# Two-electron Wigner molecule: separation, breathing mode and rotor gap

When Coulomb repulsion dominates in a circular harmonic dot, two electrons settle at a nearly fixed distance on opposite sides of their centre of mass. The pair is called a Wigner molecule. This page derives its separation, the frequency of its radial vibration and its rotational levels, which set the singlet–triplet gap.

## Premises and notation

1. Two electrons move in a plane with an isotropic effective mass $m$. There is no magnetic field and no spin–orbit coupling.
2. Each electron is confined by the potential $\tfrac12 m\omega_0^2 r_i^2$, where $r_i$ is its distance from the centre of the dot.
3. The electrons repel with the energy $\kappa/|\mathbf r_1-\mathbf r_2|$, where $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$ in SI units. The relative permittivity $\varepsilon_r$ is uniform, and there is no screening by gates.
4. Both electrons occupy the same valley state, so the valley factor of the wave function is symmetric under exchange.
5. The repulsion is strong: $\lambda\gg1$, where

$$\lambda=\frac{\kappa}{d\,\hbar\omega_0},\qquad d=\sqrt{\frac{\hbar}{m\omega_0}} .$$

Here $d$ is the oscillator length of one electron, and $\lambda$ is the Coulomb energy at that distance in units of $\hbar\omega_0$. Premise 5 is first used in step 4. Premises 1 to 3 give the Hamiltonian

$$H=\sum_{i=1}^{2}\left(\frac{\mathbf p_i^2}{2m}+\frac12 m\omega_0^2r_i^2\right)+\frac{\kappa}{|\mathbf r_1-\mathbf r_2|}.$$

## 1. Separating the centre of mass

Define $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, with conjugate momenta $\mathbf P=\mathbf p_1+\mathbf p_2$ and $\mathbf p=(\mathbf p_1-\mathbf p_2)/2$. Then $r_1^2+r_2^2=2R^2+r^2/2$ and $p_1^2+p_2^2=P^2/2+2p^2$. With the reduced mass $\mu=m/2$, the Hamiltonian splits into two commuting parts:

$$H_{\rm cm}=\frac{P^2}{4m}+m\omega_0^2R^2,\qquad H_{\rm rel}=\frac{p^2}{2\mu}+V(r),\qquad V(r)=\frac12\mu\omega_0^2r^2+\frac{\kappa}{r}.$$

The first part is a two-dimensional oscillator of mass $2m$ and frequency $\omega_0$, independent of the interaction. We keep it in its ground state, whose energy $\hbar\omega_0$ cancels from the level spacings below.

The second part conserves angular momentum. Write its eigenfunctions as $\psi=r^{-1/2}u(r)\,e^{i\ell\varphi}$, with integer $\ell$ and with $\psi$ finite at the origin. The identity

$$\left(\partial_r^2+\frac1r\partial_r\right)\frac{u}{\sqrt r}=\frac{1}{\sqrt r}\left(u''+\frac{u}{4r^2}\right)$$

gives the radial equation

$$-\frac{\hbar^2}{2\mu}u''+\left[\frac{\hbar^2\Lambda}{2\mu r^2}+V(r)\right]u=E_{n\ell}\,u,\qquad \Lambda=\ell^2-\frac14 . \tag{1}$$

The index $n=0,1,2,\dots$ counts the radial nodes.

## 2. Assigning the spin

Exchanging the electrons leaves $\mathbf R$ unchanged and sends $\varphi$ to $\varphi+\pi$, which multiplies $\psi$ by $(-1)^\ell$. The full state must be antisymmetric, and its valley factor is symmetric by premise 4. Even $\ell$ therefore goes with the antisymmetric spin singlet, and odd $\ell$ with the symmetric spin triplet.

For a given radial function, the energy depends on $\ell$ through the positive term $\hbar^2\ell^2/(2\mu r^2)$. By the variational principle, the lowest level at each $\ell$ rises with $|\ell|$. The ground state is thus the singlet with $\ell=0$, and the lowest triplets have $\ell=\pm1$. The singlet–triplet gap is

$$\Delta=E_{01}-E_{00}>0 .$$

## 3. The equilibrium separation

The potential $V$ diverges at small and at large $r$, and it has a single stationary point, which is its minimum. The condition $V'(r_0)=\mu\omega_0^2r_0-\kappa/r_0^2=0$ gives

$$r_0^3=\frac{\kappa}{\mu\omega_0^2}=\frac{2e^2}{4\pi\varepsilon_0\varepsilon_r\,m\omega_0^2},\qquad r_0=(2\lambda)^{1/3}d . \tag{2}$$

This is the distance between the electrons; each lies $r_0/2$ from the centre of mass. Since $\mu\omega_0^2r_0^2=\kappa/r_0$, the energy at the minimum is $V(r_0)=3\kappa/(2r_0)$.

## 4. The small parameter

Set $x=r/r_0$ and $\eta=E_{n\ell}/(\hbar\omega_0)$, and define

$$g=\frac{\hbar}{\mu\omega_0r_0^2}=\frac{2d^2}{r_0^2}=\left(\frac{2}{\lambda^2}\right)^{1/3}.$$

Dividing (1) by $\hbar\omega_0$ gives

$$-\frac g2\frac{d^2u}{dx^2}+\left[\frac{g\Lambda}{2x^2}+\frac1g\left(\frac{x^2}{2}+\frac1x\right)\right]u=\eta\,u .$$

Premise 5 means $g\ll1$. The well is then deep and the kinetic term has a small coefficient, so we expand about $x=1$. With $x=1+\xi$,

$$\frac{x^2}{2}+\frac1x=\frac32+\frac32\xi^2-\xi^3+\xi^4-\xi^5+\xi^6-\dots,\qquad \frac1{x^2}=1-2\xi+3\xi^2-\dots$$

The substitution $\xi=\sqrt g\,y$ makes the kinetic and quadratic terms of the same order. Then $\eta-3/(2g)$ is an eigenvalue of

$$h=\underbrace{-\frac12\frac{d^2}{dy^2}+\frac32y^2}_{h_0}-g^{1/2}y^3+g\left(y^4+\frac\Lambda2\right)-g^{3/2}\left(y^5+\Lambda y\right)+g^2\left(y^6+\frac32\Lambda y^2\right)+\dots \tag{3}$$

We treat (3) by perturbation theory, as an asymptotic series for $g\to0$ at fixed $n$ and $\ell$. The endpoint $r=0$ lies at $y=-g^{-1/2}$, where the Gaussian tails of the eigenfunctions of $h_0$ vanish faster than any power of $g$. The coefficients of the series can therefore be computed on the whole $y$ axis. Reversing the signs of both $y$ and $g^{1/2}$ leaves (3) unchanged, so half-integer powers of $g$ drop out of the energy.

## 5. The breathing mode

The operator $h_0$ is an oscillator of frequency $\sqrt3$, with eigenvalues $\sqrt3\,(n+\tfrac12)$. Its motion stretches and compresses the pair at a fixed centre of mass, and is called the breathing mode. In physical units its frequency is

$$\omega_b=\sqrt{\frac{V''(r_0)}{\mu}}=\sqrt{\omega_0^2+\frac{2\kappa}{\mu r_0^3}}=\sqrt3\,\omega_0 . \tag{4}$$

The confinement supplies $\omega_0^2$ under the root. The repulsion supplies $2\omega_0^2$, because (2) eliminates $\kappa$.

In the ground state of $h_0$ the variance of $y$ is $\sigma^2=1/(2\sqrt3)$. To leading order the root-mean-square spread of the separation is thus $\delta r=\sigma\sqrt g\,r_0$. The ratio $\delta r/r_0$ vanishes as $g\to0$, so the separation becomes sharply defined.

## 6. The rotor levels

At order $g$, the term $g(y^4+\Lambda/2)$ contributes in first order and the term $-g^{1/2}y^3$ in second order. Writing $y=\sigma(b+b^\dagger)$ with the ladder operators of $h_0$ gives

$$\langle n|y^4|n\rangle=3\sigma^4(2n^2+2n+1)=\frac{2n^2+2n+1}{4},$$

$$\langle n+1|y^3|n\rangle=3\sigma^3(n+1)^{3/2},\qquad \langle n+3|y^3|n\rangle=\sigma^3\sqrt{(n+1)(n+2)(n+3)} .$$

The cubic term connects $n$ to $n\pm1$ and $n\pm3$, with energy denominators $\mp\sqrt3$ and $\mp3\sqrt3$. Its second-order contribution is $g$ times

$$\frac{\sigma^6}{\sqrt3}\left[9n^3-9(n+1)^3+\frac{n(n-1)(n-2)-(n+1)(n+2)(n+3)}{3}\right]=-\frac{30n^2+30n+11}{72}.$$

Adding the contributions,

$$\eta=\frac{3}{2g}+\sqrt3\left(n+\frac12\right)+g\left[\frac\Lambda2+\frac{6n^2+6n+7}{72}\right]+O(g^2).$$

With $g\hbar\omega_0=2\hbar^2/(mr_0^2)$ this becomes

$$E_{n\ell}=\frac{3\kappa}{2r_0}+\sqrt3\,\hbar\omega_0\left(n+\frac12\right)+\frac{\hbar^2}{mr_0^2}\left[\ell^2-\frac14+\frac{6n^2+6n+7}{36}\right]+O(g^2\hbar\omega_0). \tag{5}$$

The term in $\ell^2$ is the energy $\hbar^2\ell^2/(2I)$ of a planar rigid rotor. Its moment of inertia, $I=2m(r_0/2)^2=mr_0^2/2$, is that of two masses $m$ at radius $r_0/2$. The other terms shown are independent of $\ell$ and cancel in the gap, which therefore tends to

$$\Delta_0=\frac{\hbar^2}{mr_0^2}=\frac g2\,\hbar\omega_0=\frac{\hbar\omega_0}{(2\lambda)^{2/3}} . \tag{6}$$

Equation (5) also gives the breathing quantum with its first correction:

$$E_{10}-E_{00}=\hbar\omega_0\left[\sqrt3+\frac g6+O(g^2)\right]. \tag{7}$$

## 7. The first correction to the gap

The next term of $\Delta$ comes from the contributions of order $g^2$ that contain $\Lambda$, taken at $n=0$. The constant $g\Lambda/2$ has no off-diagonal elements and cancels from the energy denominators, so two contributions remain.

- The term $\tfrac32g^2\Lambda y^2$ gives, in first order, $\tfrac32g^2\Lambda\sigma^2=3g^2\Lambda/(4\sqrt3)$.
- The terms $-g^{1/2}y^3$ and $-g^{3/2}\Lambda y$ give a second-order cross term through the state $n=1$. With $\langle1|y|0\rangle=\sigma$ and $\langle1|y^3|0\rangle=3\sigma^3$, it equals $2g^2\Lambda\,(3\sigma^4)/(-\sqrt3)=-g^2\Lambda/(2\sqrt3)$.

Their sum is $g^2\Lambda/(4\sqrt3)$. Since $\Lambda$ increases by 1 from $\ell=0$ to $|\ell|=1$,

$$\Delta=\frac{\hbar^2}{mr_0^2}\left[1+\frac{g}{2\sqrt3}+O(g^2)\right]. \tag{8}$$

Under premises 1 to 5, the separation is given by (2), the breathing frequency tends to $\sqrt3\,\omega_0$, and the singlet–triplet gap tends to $\hbar^2/(mr_0^2)$ from above. For small $g$ the excitations are ordered as rotation ($g\hbar\omega_0/2$), centre-of-mass oscillation ($\hbar\omega_0$) and breathing ($\sqrt3\,\hbar\omega_0$). Combining (2) and (6) gives $\Delta_0\propto\varepsilon_r^{2/3}m^{-1/3}\omega_0^{4/3}$, so the gap closes faster than the single-electron level spacing as the confinement weakens.

## 8. The role of the single-valley premise

Suppose that premise 4 is replaced by two valley states split by an energy $E_v>0$. Let both have the same orbital Hamiltonian, and let the interaction neither depend on the valley nor change it. One electron in each valley can then form an antisymmetric valley factor, which allows a spin triplet with $\ell=0$. This triplet has the orbital energy of the ground state and lies $E_v$ above it. The singlet–triplet gap becomes $\min(\Delta,E_v)$, and it equals the single-valley gap $\Delta$ when $E_v\ge\Delta$.

## Numerical illustration: a disorder-induced silicon dot

Model a shallow minimum of the disorder potential in a silicon channel as a circular harmonic well obeying premises 1 to 4, with $\hbar\omega_0$ = 0.3 meV. The in-plane mass is an assumed parameter, $m$ = 0.2 $m_e$. For $\varepsilon_r$ we take the static dielectric constant of silicon, 11.7 (compiled value at room temperature, Ioffe Institute), and assume that it applies throughout the cold device. The results are those of this model.

The oscillator length is $d$ = 35.6 nm, so $\lambda$ = 11.5 and $g$ = 0.247. Equation (2) gives a separation $r_0$ = 101 nm, with a leading-order spread $\delta r$ = 27.1 nm. The energy at the potential minimum is $V(r_0)$ = 1.82 meV.

To check the series at this value of $g$, we also solve the relative problem by the Rayleigh–Ritz method. In the variable $\rho=r/(r_0\sqrt g)$,

$$\frac{H_{\rm rel}}{\hbar\omega_0}=-\frac12\nabla_\rho^2+\frac{\rho^2}{2}+\frac{g^{-3/2}}{\rho}.$$

Take the nine functions $\rho^{|\ell|+k}e^{-\rho^2/2}e^{i\ell\varphi}$ with $k=0,\dots,8$, and put $s=2|\ell|+j+k$. After an integration by parts and removal of a common factor $\pi$, the overlap and Hamiltonian matrices are

$$S_{jk}=\Gamma\!\left(\frac s2+1\right),\qquad H_{jk}=(|\ell|+1)S_{jk}+\frac{jk}{2}\,\Gamma\!\left(\frac s2\right)+g^{-3/2}\,\Gamma\!\left(\frac{s+1}{2}\right),$$

where the middle term is absent for $jk=0$. The roots $\eta$ of $\det(H_{jk}-\eta S_{jk})=0$ for $\ell=0$ and $\ell=1$ give the last column of the table.

| Excitation energy | Leading order, (4) and (6) | With first correction, (7) and (8) | Rayleigh–Ritz |
|---|---|---|---|
| Breathing, $E_{10}-E_{00}$ (meV) | 0.520 | 0.532 | 0.530 |
| Singlet–triplet, $\Delta$ (meV) | 0.0371 | 0.0397 | 0.0393 |

The rigid-rotor gap differs from the Rayleigh–Ritz value by 5.7 %, and the correction in (8) reduces the difference to 1.0 %. The Rayleigh–Ritz gap of the model dot is 0.13 times its single-electron level spacing $\hbar\omega_0$ and corresponds to a temperature $\Delta/k_B$ = 0.46 K.

The confinement energy $\hbar\omega_0$ is varied in the plot, which shows the three estimates of $\Delta/\hbar\omega_0$ at fixed $m$ = 0.2 $m_e$ and $\varepsilon_r$ = 11.7. The ratio falls as the confinement weakens, so the gap closes faster than the single-electron level spacing. The Rayleigh–Ritz gap lies above the rigid-rotor value (6) and below the corrected value (8), which follows it closely at weak confinement, where $g$ is small.

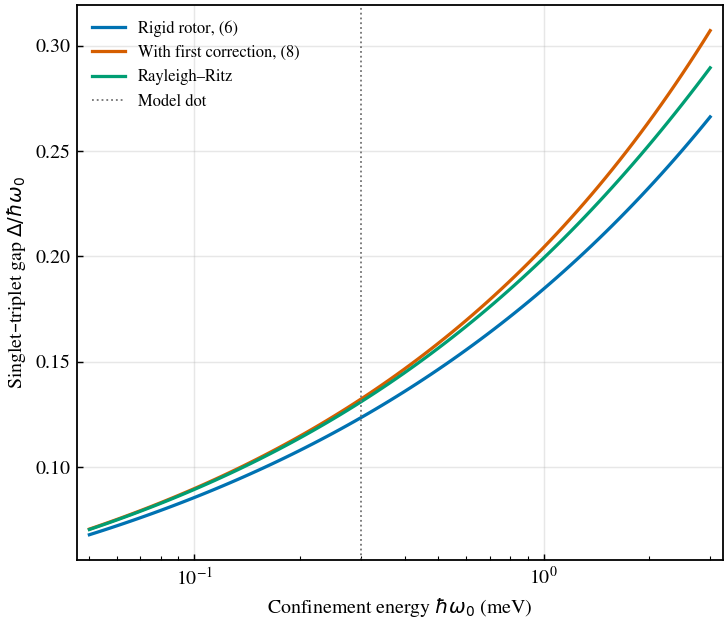

